# Appendix: Exchange weight and initial screening of Li⁺ from its breathing motion

## A.1 The orbital equation from the action

Hartree atomic units are used: lengths in $a_0$, energies in $E_\mathrm{h}$, times in $\hbar/E_\mathrm{h}$. Two nonrelativistic electrons have the Hamiltonian $H=h_1+h_2+1/|\mathbf r_1-\mathbf r_2|$, with $h=-\tfrac12\nabla^2+v$. The Dirac–Frenkel action

$$A=\int_{t_0}^{t_1}\langle\Psi|\,i\partial_t-H\,|\Psi\rangle\,dt$$

is made stationary under variations that vanish at $t_0$ and $t_1$. We restrict $\Psi$ to $\varphi(\mathbf r_1,t)\varphi(\mathbf r_2,t)$ times the spin singlet, with $\langle\varphi|\varphi\rangle=1$, and define

$$n=2|\varphi|^2,\qquad v_H(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad E_H=\frac12\int n\,v_H\,d^3r .$$

The mean repulsion in this state is $E_H/2$, so

$$A=\int_{t_0}^{t_1}\big[\,2\langle\varphi|i\partial_t\varphi\rangle-E\,\big]\,dt,\qquad E=2\langle\varphi|h|\varphi\rangle+\tfrac12E_H. \tag{A1}$$

The norm is imposed by adding $2\mu(t)(\langle\varphi|\varphi\rangle-1)$ to the integrand, with real $\mu$. Since $\delta E_H/\delta\varphi^*=2v_H\varphi$, variation of $\varphi^*$ gives $2(i\partial_t-h-v_H/2+\mu)\varphi=0$. The substitution $\varphi\to\varphi\exp(i\int\mu\,dt)$ removes $\mu$ without changing $n$ or $E$. What remains is the time-dependent Hartree–Fock equation

$$i\partial_t\varphi=\Big[-\tfrac12\nabla^2+v+\tfrac12v_H[n]\Big]\varphi. \tag{A2}$$

Writing its potential as $v+v_H+v_x$ identifies $v_x=-v_H/2$. The kernel

$$\frac{\delta v_x(\mathbf r,t)}{\delta n(\mathbf r',t')}=-\frac{\delta(t-t')}{2|\mathbf r-\mathbf r'|}$$

is symmetric in its two space-time points, as the second derivative of an action must be. It also vanishes for $t'>t$, as causality demands.

To test the factor $\tfrac12$ against data, replace $E$ in (A1) by

$$E_\lambda=2\langle\varphi|h|\varphi\rangle+\lambda E_H$$

with an unknown constant weight $\lambda$. The same variation gives $i\dot\varphi=(h+\lambda v_H)\varphi$, so that $v_x=(\lambda-1)v_H$. Along a solution,

$$\frac{dE_\lambda}{dt}=4\,\mathrm{Re}\langle\dot\varphi|(h+\lambda v_H)\varphi\rangle+\int n\,\partial_tv\,d^3r=\int n\,\partial_tv\,d^3r ,$$

because $\langle\dot\varphi|i\dot\varphi\rangle$ is imaginary. The energy is therefore conserved for static $v$, whatever the value of $\lambda$.

## A.2 The breathing model

Take a fixed point nucleus, $v=-Z/r$, and restrict the orbital further to

$$\varphi=(\pi s^3)^{-1/2}\exp\!\big(-r/s+ibr^2\big),\qquad \frac1s=\zeta=Z-\sigma, \tag{A3}$$

with real $s(t)>0$ and $b(t)$. Here $\sigma(t)$ is the screening parameter. All results below belong to the action made stationary within this family.

The Hartree potential of (A3) is $v_H=(2/r)\,[1-(1+r/s)e^{-2r/s}]$. The required integrals are

$$\langle r\rangle=\tfrac32s,\qquad\langle r^2\rangle=3s^2,\qquad\langle 1/r\rangle=\frac1s,\qquad E_H=\frac{5}{4s},$$

$$\langle-\tfrac12\nabla^2\rangle=\frac1{2s^2}+6b^2s^2,\qquad\langle\varphi|i\partial_t\varphi\rangle=-3\dot bs^2 .$$

The integrand of the action becomes

$$L=-6\dot bs^2-12b^2s^2-\frac1{s^2}+\frac{2\zeta_0}{s},\qquad\zeta_0=Z-\sigma_0,\qquad\sigma_0=\tfrac58\lambda, \tag{A4}$$

where we require $\zeta_0>0$. Variation of $b$ gives $b=\dot s/(2s)$. Inserting this into the equation from the variation of $s$, and into the energy, gives

$$3\ddot s=\frac1{s^3}-\frac{\zeta_0}{s^2},\qquad E_\lambda=3\dot s^2+(\zeta-\zeta_0)^2-\zeta_0^2. \tag{A5}$$

The state of least energy is at rest with $\sigma=\sigma_0$.

At $t=0$ the screening parameter is changed to $\sigma_i=\sigma_0+\Delta\sigma$, with $b=0$, and the system is released. Put $\epsilon=\Delta\sigma/\zeta_0$ and require $|\epsilon|<1$. Substitution shows that (A5) is solved by

$$\zeta=\zeta_0(1-\epsilon\cos\theta),\qquad\dot\theta=\frac{\zeta^2}{\sqrt3},\qquad\theta(0)=0 .$$

The energy stays at $(\Delta\sigma)^2$ above its minimum. The period is

$$T=\sqrt3\int_0^{2\pi}\frac{d\theta}{\zeta^2}=\frac{2\pi\sqrt3}{\zeta_0^2\,(1-\epsilon^2)^{3/2}}. \tag{A6}$$

The mean radii at the turning points $t=0$ and $t=T/2$ are, respectively,

$$r_a=\frac{3}{2\zeta_0(1-\epsilon)},\qquad r_b=\frac{3}{2\zeta_0(1+\epsilon)}. \tag{A7}$$

## A.3 Data and inversion

The following values stand for the output of a calculation on Li⁺ ($Z$ = 3) within this model, run with undisclosed $\lambda$ and $\sigma_i$. They are made for the exercise and rounded. Their errors are taken to be independent, with the standard uncertainties listed.

| Quantity | Value (a.u.) | Standard uncertainty (a.u.) |
|---|---|---|
| Period $T$ | 1.509 | $u_T$ = 0.001 |
| Mean radius $r_a$ at release | 0.577 | $u_r$ = 0.001 |
| Mean radius $r_b$ half a period later | 0.541 | $u_r$ = 0.001 |

The period corresponds to 3.65 × 10⁻¹⁷ s. The problem is to find $\lambda$, $\Delta\sigma$ and $\sigma_i$ with their uncertainties, and to decide whether the run is compatible with (A2).

The parameters $Z$ and $\lambda$ enter (A4) through the single combination $\zeta_0$, so $Z$ has to be known for $\lambda$ to be inferred. The period is even in $\epsilon$, so the sign of the change must come from the radii. The ratio of the two equations (A7) fixes $\epsilon$, and (A6) then fixes $\zeta_0$:

$$\epsilon=\frac{r_a-r_b}{r_a+r_b},\qquad\zeta_0=\Big(\frac{2\pi\sqrt3}{T}\Big)^{1/2}(1-\epsilon^2)^{-3/4}. \tag{A8}$$

The parameters follow as

$$\lambda=\tfrac85(Z-\zeta_0),\qquad\Delta\sigma=\epsilon\zeta_0,\qquad\sigma_i=\tfrac58\lambda+\Delta\sigma. \tag{A9}$$

The data give $\epsilon$ = 0.0322 and $\zeta_0$ = 2.6876.

## A.4 Propagation of the errors

We work to first order in the data errors. The first equation of (A8) gives

$$d\epsilon=\frac{2(r_b\,dr_a-r_a\,dr_b)}{(r_a+r_b)^2},\qquad u_\epsilon=\frac{2u_r\sqrt{r_a^2+r_b^2}}{(r_a+r_b)^2}, \tag{A10}$$

so $u_\epsilon$ = 0.0013. A common scale error of the two radii cancels in $\epsilon$. The logarithmic derivative of the second equation of (A8) is

$$\frac{d\zeta_0}{\zeta_0}=-\frac{dT}{2T}+\frac{3\epsilon\,d\epsilon}{2(1-\epsilon^2)} .$$

With (A9) this yields

$$d\lambda=\frac{4\zeta_0}{5T}\,dT-\frac{12\,\zeta_0\,\epsilon}{5(1-\epsilon^2)}\,d\epsilon, \tag{A11}$$

$$d(\Delta\sigma)=-\frac{\Delta\sigma}{2T}\,dT+\frac{\zeta_0(2+\epsilon^2)}{2(1-\epsilon^2)}\,d\epsilon, \tag{A12}$$

and $d\sigma_i=\tfrac58\,d\lambda+d(\Delta\sigma)$.

The errors of $T$ and $\epsilon$ are independent, because $\epsilon$ is formed from the radii. For parameters $p$ and $q$, with $dp=p_T\,dT+p_\epsilon\,d\epsilon$ and likewise for $q$, it follows that

$$u_p^2=p_T^2u_T^2+p_\epsilon^2u_\epsilon^2,\qquad\mathrm{cov}(p,q)=p_Tq_Tu_T^2+p_\epsilon q_\epsilon u_\epsilon^2 .$$

| Parameter $p$ | Value | From the period, $\lvert p_T\rvert u_T$ | From the radii, $\lvert p_\epsilon\rvert u_\epsilon$ | Total $u_p$ |
|---|---|---|---|---|
| $\lambda$ | 0.4999 | 0.00142 | 0.00026 | 0.0014 |
| $\Delta\sigma$ | 0.0865 | 0.00003 | 0.00341 | 0.0034 |
| $\sigma_i$ | 0.3989 | 0.00086 | 0.00324 | 0.0034 |

The period supplies the larger part of the uncertainty of $\lambda$, and the radii supply the larger part for $\Delta\sigma$. The correlation coefficient of these two estimates is -0.19. By (A11), a relative error of the period appears in $\lambda$ multiplied by $\zeta_0/(2\sigma_0)$ = 4.3.

The inferred weight lies within one standard uncertainty of $\tfrac12$. The run is thus compatible with (A2), for which $v_x=-v_H/2$ and $\sigma_0=5/16$. The Hartree equation without exchange, $\lambda=1$, lies more than a hundred standard uncertainties away. The conserved breathing energy $(\Delta\sigma)^2$ is 0.204 eV, with an uncertainty $2|\Delta\sigma|\,u_{\Delta\sigma}$ of 0.016 eV.

The amplitude factor in (A8) matters at this precision. Replacing $(1-\epsilon^2)^{-3/4}$ by 1, which amounts to using the period of the linearised motion, gives $\lambda$ = 0.5032. This is a shift of 0.0033, more than twice $u_\lambda$.

How does the error of the linearised period grow with the amplitude? The plot shows $\lambda$ from (A8) and (A9) against $\epsilon$ for $Z$ = 3 and $T$ = 1.509 a.u., between the curves for $T\pm u_T$. The weight falls nearly quadratically from its linearised value, and at the amplitude given by the radii, $\epsilon$ = 0.0322, the band between the outer curves contains $\tfrac12$ but no longer the linearised value.

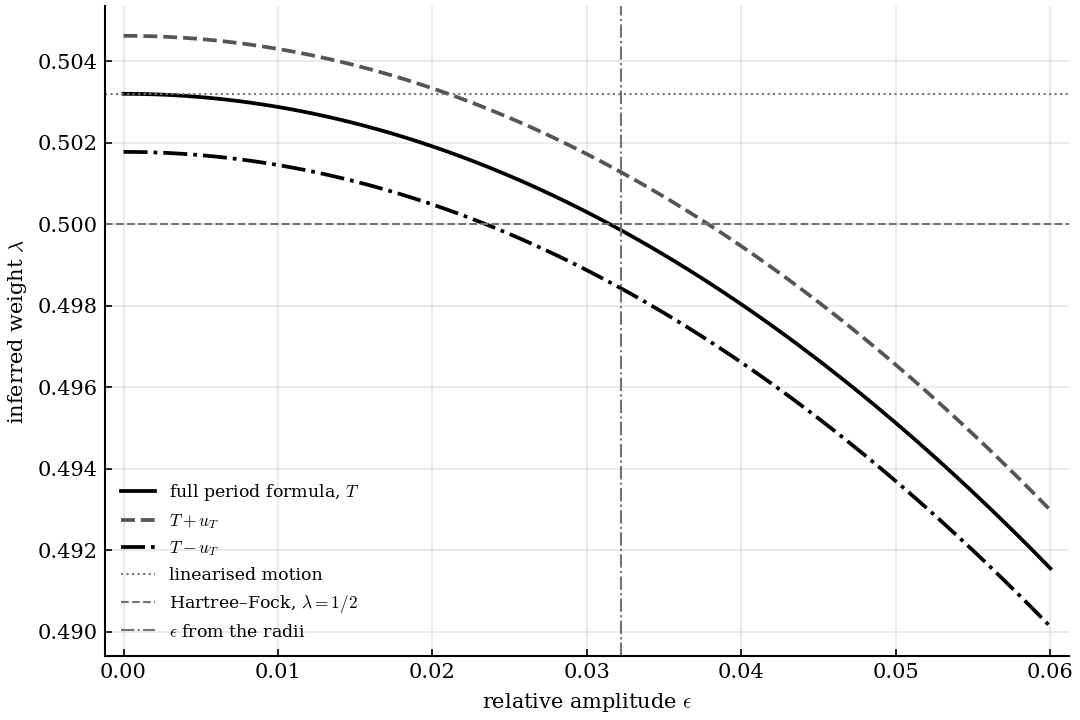

## A.5 Consistency of the three data

Three data determine two parameters, which leaves one check. Adding the reciprocals of the radii in (A7) eliminates $\epsilon$ and gives a second estimate of the weight, independent of the period:

$$\lambda'=\frac85\Big[Z-\frac34\Big(\frac1{r_a}+\frac1{r_b}\Big)\Big],\qquad d\lambda'=\frac65\Big(\frac{dr_a}{r_a^2}+\frac{dr_b}{r_b^2}\Big). \tag{A13}$$

The result is $\lambda'$ = 0.5022 ± 0.0055, with an uncertainty more than three times that of $\lambda$.

Both estimates contain the radii, so the error of their difference must be formed from the original data. Insert (A10) into (A11), subtract the result from $d\lambda'$, and add the contributions of $dT$, $dr_a$ and $dr_b$ in quadrature. This gives $\lambda'-\lambda$ = 0.0023 ± 0.0056. The difference is smaller than its uncertainty, so one pair $(\lambda,\sigma_i)$ accounts for the period and both turning radii.